# Gain and breakdown width of a uniform-field avalanche diode

A germanium p-i-n diode is reverse biased and lit from its p side. Electrons freed by the light enter the i layer and create further electron–hole pairs there by impact ionisation. This guide derives the resulting current gain and the layer width at which the gain diverges. At each **Predict** prompt, cover the lines below it and write your own answer before you read on.

## 1. Premises and conventions

The i layer extends from $x=0$, at the p layer, to $x=W$, at the n layer. Under reverse bias the field points from n to p, along $-x$. Electrons therefore drift along $+x$ and holes along $-x$. Both carry conventional current along $-x$, and $J_n(x)\ge 0$ and $J_p(x)\ge 0$ denote the magnitudes of these current densities.

The premises are:

1. The problem is one-dimensional and in steady state.
2. The i layer has no net charge, so by Gauss's law its field is uniform. The ionised dopants that end the field are thin sheets at $x=0$ and $x=W$.
3. An electron creates on average $a$ pairs per unit length of drift, and a hole creates $b$. Both coefficients are positive and constant in the layer, and do not depend on a carrier's earlier path.
4. Carriers in the i layer move by drift. Recombination, thermal generation and light absorption in this layer are set to zero.
5. All light is absorbed in the p layer. Electrons enter at $x=0$ with current density $J_n(0)>0$, and no holes enter at $x=W$.

The ratio of the coefficients is $k=b/a$. The total current density is $J=J_n+J_p$, and the gain for electron injection is

$$M=\frac{J}{J_n(0)} .$$

Without ionisation the injected electrons are the whole current, so $M=1$.

## 2. Count the pairs in a thin slice

**Predict.** A slice has thickness $dx$. How does the electron current change across it, and what happens to the hole current?

Per unit area and time, $J_n/q$ electrons cross the slice, where $q$ is the elementary charge. Each creates $a\,dx$ pairs on average. The $J_p/q$ holes that cross it create $b\,dx$ pairs each. Every pair adds one electron to the flow along $+x$, so

$$\frac{dJ_n}{dx}=aJ_n+bJ_p .$$

Every pair also adds one hole to the flow along $-x$. The hole current thus grows towards smaller $x$:

$$\frac{dJ_p}{dx}=-(aJ_n+bJ_p).$$

The sum of the two equations is $dJ/dx=0$. The total current density $J$ is the same at every $x$.

**Predict.** Which value does $J_n$ take at the n edge?

No holes enter there, so $J_p(W)=0$ and $J_n(W)=J$. The problem has become one first-order equation with one boundary value. Substituting $J_p=J-J_n$ gives

$$\frac{dJ_n}{dx}=(a-b)J_n+bJ,\qquad J_n(W)=J .$$

## 3. Solve for the electron current

Take $a\ne b$ first.

**Predict.** Which factor turns the terms in $J_n$ into a single derivative?

The factor is $e^{-(a-b)x}$. Multiplication by it gives

$$\frac{d}{dx}\left[J_n e^{-(a-b)x}\right]=bJ\,e^{-(a-b)x}.$$

Integrate from $x$ to $W$ and insert $J_n(W)=J$:

$$Je^{-(a-b)W}-J_n(x)e^{-(a-b)x}=\frac{bJ}{a-b}\left[e^{-(a-b)x}-e^{-(a-b)W}\right].$$

Multiply by $e^{(a-b)x}$ and solve for $J_n(x)$:

$$\frac{J_n(x)}{J}=e^{-(a-b)(W-x)}-\frac{b}{a-b}\left[1-e^{-(a-b)(W-x)}\right].$$

The two exponential terms have the combined coefficient $1+b/(a-b)=a/(a-b)$. Hence

$$\frac{J_n(x)}{J}=\frac{a\,e^{-(a-b)(W-x)}-b}{a-b}.$$

At $x=W$ the right side is 1, as the boundary value requires.

## 4. Read off the gain

**Predict.** At which point must the profile be evaluated to give $M$?

The injected current is $J_n(0)$, so $x=0$ gives $1/M$:

$$\frac1M=\frac{a\,e^{-(a-b)W}-b}{a-b}.$$

Divide numerator and denominator by $a$, use $a-b=(1-k)a$, and invert:

$$\boxed{M=\frac{1-k}{e^{-(1-k)aW}-k}}\qquad (k\ne1).$$

For $k=1$ the differential equation is $dJ_n/dx=aJ$. Integration from $0$ to $W$ gives $J-J_n(0)=aWJ$, so

$$M=\frac{1}{1-aW}\qquad (k=1).$$

The general formula joins this case continuously. With $s=k-1$ it reads

$$\frac1M=1-\frac{e^{s\,aW}-1}{s},$$

and the fraction tends to $aW$ as $s\to0$.

## 5. Find the breakdown width

Write $u=aW$ and define the inverse gain as a function of $u$:

$$D(u)=\frac{e^{-(1-k)u}-k}{1-k}.$$

**Predict.** Does $D$ rise or fall with $u$? Does the answer depend on whether $k$ is below or above 1?

Differentiation cancels the factor $1-k$:

$$D'(u)=-e^{-(1-k)u}<0 .$$

The inverse gain falls on both sides of $k=1$. It starts from $D(0)=1$, and it has at most one zero because it is strictly decreasing. Setting the numerator to zero gives $e^{-(1-k)u}=k$. The logarithm of this equation gives the breakdown condition

$$\boxed{aW_B=\frac{\ln(1/k)}{1-k}}\qquad(k\ne1).$$

For $0<k<1$ both numerator and denominator are positive. For $k>1$ both are negative. The width $W_B$ is therefore positive in either case.

**Predict.** What becomes of this condition when both carriers ionise equally?

With $s=k-1$ the right side is $\ln(1+s)/s$. Its limit for $s\to0$ is the slope of the logarithm at 1, which is 1. So $aW_B\to1$, in agreement with the pole of $1/(1-aW)$.

### What the zero means

For $W<W_B$ the profile of section 3 is $J_n(x)/J=D\big(a(W-x)\big)$. Its argument lies between $0$ and $aW$, so its value lies between $D(aW)>0$ and 1. Both $J_n$ and $J_p$ are then non-negative, and the steady state is physically admissible.

At $W=W_B$ the relation $J_n(0)=J\,D(aW)$ allows a non-zero $J$ with no injection at all. The current sustains itself. For $W>W_B$ a positive $J$ would require a negative $J_n(0)$, so no steady state with positive injection exists under the premises.

Feedback by holes is what makes the width finite. If $b$ is set to zero, the differential equation reduces to $dJ_n/dx=aJ_n$, and $M=e^{aW}$ is finite at every finite width.

### How the gain diverges

**Predict.** Which coefficient, $a$ or $b$, sets the strength of the divergence?

At breakdown $e^{-(1-k)aW_B}=k$, so $D'(aW_B)=-k$. To first order in the distance from breakdown, $1/M=k\,a(W_B-W)$. Since $ka=b$,

$$\lim_{W\to W_B} M\,(W_B-W)=\frac1b .$$

The hole coefficient sets the strength for electron injection.

## 6. Compare illumination from the other side

Let the light now be absorbed in the n layer, so that holes enter at $x=W$ and no electrons enter at $x=0$.

**Predict.** Can the new gain $M_p$ be found without solving another differential equation?

Reflection of the layer, $x\to W-x$, exchanges the roles of electrons and holes. It suffices to exchange $a$ and $b$ in the expression for $1/M$:

$$\frac1{M_p}=\frac{b\,e^{(a-b)W}-a}{b-a}=\frac{a-b\,e^{(a-b)W}}{a-b}.$$

Taking out the factor $e^{(a-b)W}$ leaves the earlier $1/M$:

$$\frac1{M_p}=e^{(a-b)W}\,\frac1M,\qquad M_p=M\,e^{-(1-k)aW}.$$

The exponential factor is finite and positive, so both gains diverge at the same $W_B$. Below breakdown, the larger gain belongs to injection of the carrier with the larger ionisation coefficient.

## 7. Numerical illustration: germanium lit from the p side

Consider a germanium diode at 300 K with an i layer of width $W=$ 1000 nm. The model uses an assumed field of 2 × 10⁵ V/cm and assumed ionisation coefficients $a=$ 5000 cm$^{-1}$ and $b=$ 10000 cm$^{-1}$ at that field. The gains and the breakdown width below are results of this model.

**Predict.** The holes ionise more strongly than the electrons here. Does the gain formula still apply?

It does, because the derivation placed no upper limit on $k$. The steps are:

1. The coefficient ratio is $k=$ 2, and the scaled width is $aW=$ 0.500.
2. The gain formula gives $M=$ 2.85.
3. The breakdown condition gives $aW_B=$ 0.693, hence $W_B=$ 1390 nm. The layer is narrower than this, so the steady state exists.
4. An injected electron current of 10⁻⁸ A becomes a total current of 2.85 × 10⁻⁸ A.

The premise of a uniform field also fixes the charge at the layer's edges. The field is zero in the neutral p layer and has magnitude $\mathcal E$ in the i layer. Gauss's law then requires a sheet of $\varepsilon_r\varepsilon_0\mathcal E/q$ ionised acceptors per unit area at $x=0$. With the compiled static dielectric constant $\varepsilon_r=$ 16.2 (Ioffe Institute), this is 1.79 × 10¹² cm$^{-2}$. The voltage across the i layer is $\mathcal E W=$ 20 V.

**Predict.** The layer is widened to 1100 nm while the field is held constant. Does the gain grow by the same factor as the width?

The width grows by a factor of 1.10, whereas the gain rises to 3.75, a factor of 1.32. The gain grows by the larger factor. For the original width, illumination from the n side would give $M_p=$ 4.69, compared with $M=$ 2.85 for illumination from the p side.

The inverse gain is plotted against the width $W$ for illumination from either side, with $a=$ 5000 cm$^{-1}$ and $b=$ 10000 cm$^{-1}$ held fixed, and for electron injection with the same $a$ but $b=0$. The curves for the two sides separate as the layer widens, with the lower inverse gain for hole injection, and meet again at zero at $W_B=$ 1390 nm. Without ionisation by holes the inverse gain stays above zero.

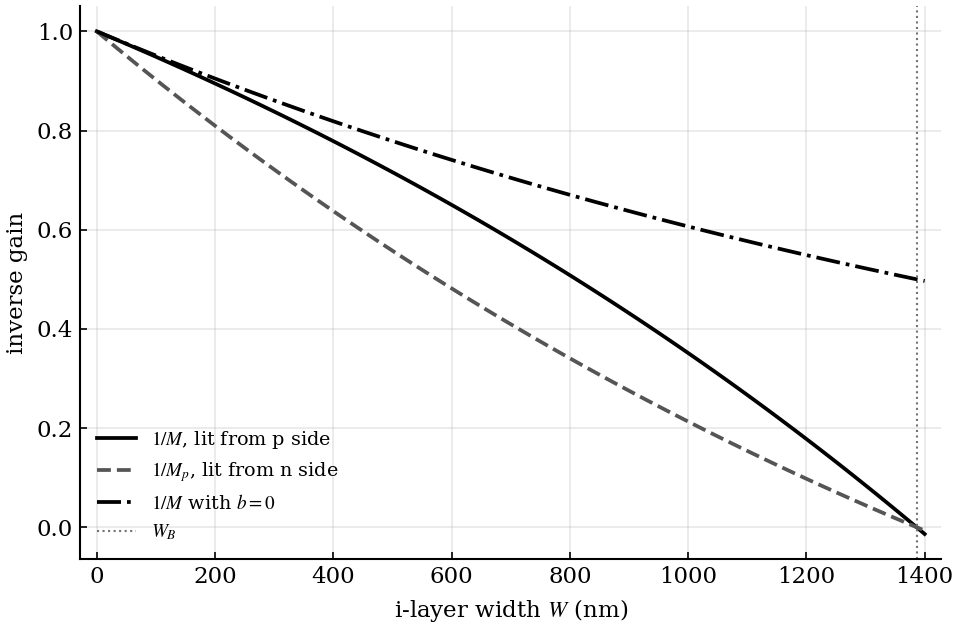

